# Sorting photoemission by paths

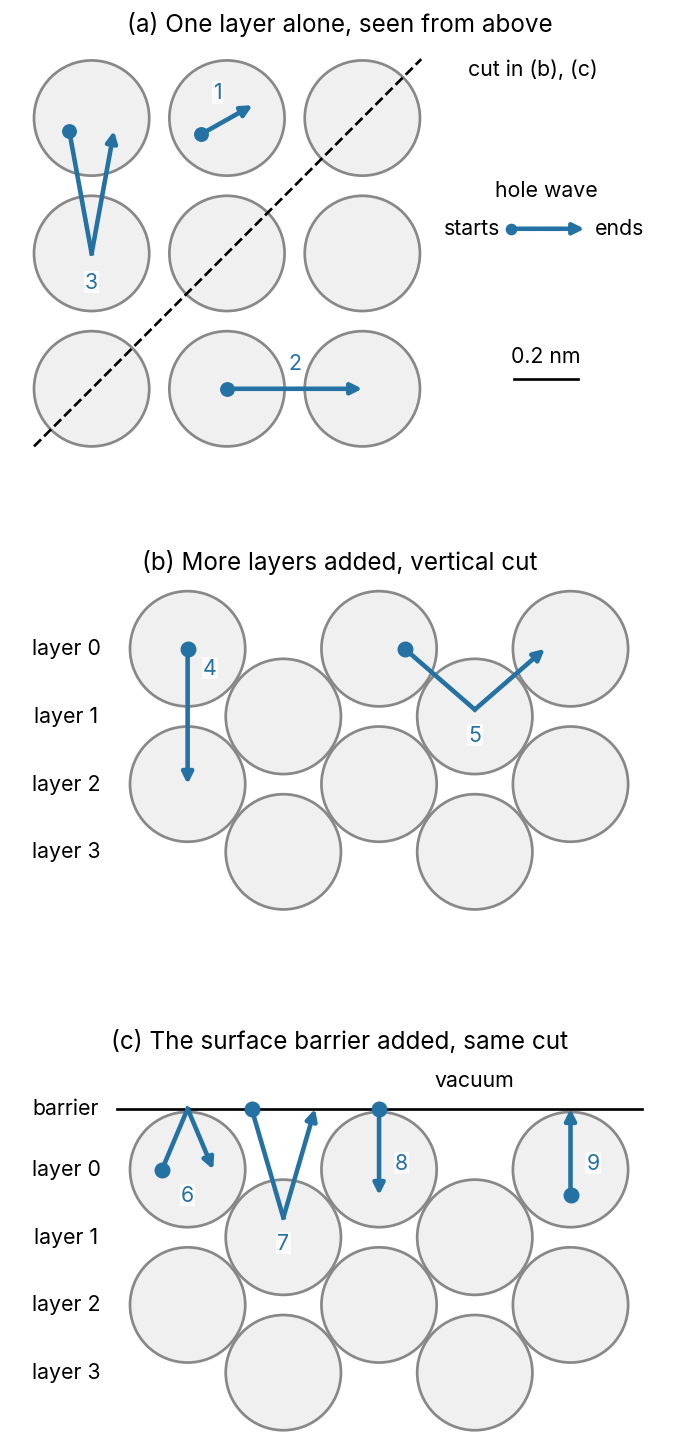

Light can free an electron from a crystal by being absorbed inside any atom (grey circles) or at the surface barrier. These alternatives interfere, so the emission rate contains products that pair one place of absorption with another, or with itself. The *hole wave* links each pair: it travels from the dot to the arrowhead at the energy the electron had before absorption.

**One layer.** In (a), path 1 stays inside one atom. It gives the *atomic* term. Paths 2 and 3 involve a neighbour and give the *intralayer* term. Path 3 belongs here even though it returns to its starting atom, because the neighbour has scattered it.

**More layers.** Panel (b) adds a way out of the plane. Follow path 5: its two ends lie in the same layer, but its turning point does not. Any path between atoms that leaves its layer on the way is *interlayer*.

**The barrier.** The line in (c) can reflect the wave, and it can also be an end point. A path that ends on the line is called *surface*; find the two that do. The other two end in atoms and count as interlayer, including path 6, which never meets a second layer.

One arrow in (c) runs from the barrier into an atom. Should its kind be called surface instead? A calculation for three layers of a model crystal, at one photon energy and one emission direction, shows what depends on the choice. As percentages of the total emission, these paths contribute −86, and all other interlayer paths +74. The interlayer term is therefore

$$74-86=-12,$$

and the surface term is $+21$. Move the disputed paths, and the terms become $+74$ and $21-86=-65$. Their sum is $+9$ either way.

The negative signs come from interference. The four terms are not four separate streams of electrons: only their total is counted by the detector, and the labels sort the paths that produce it.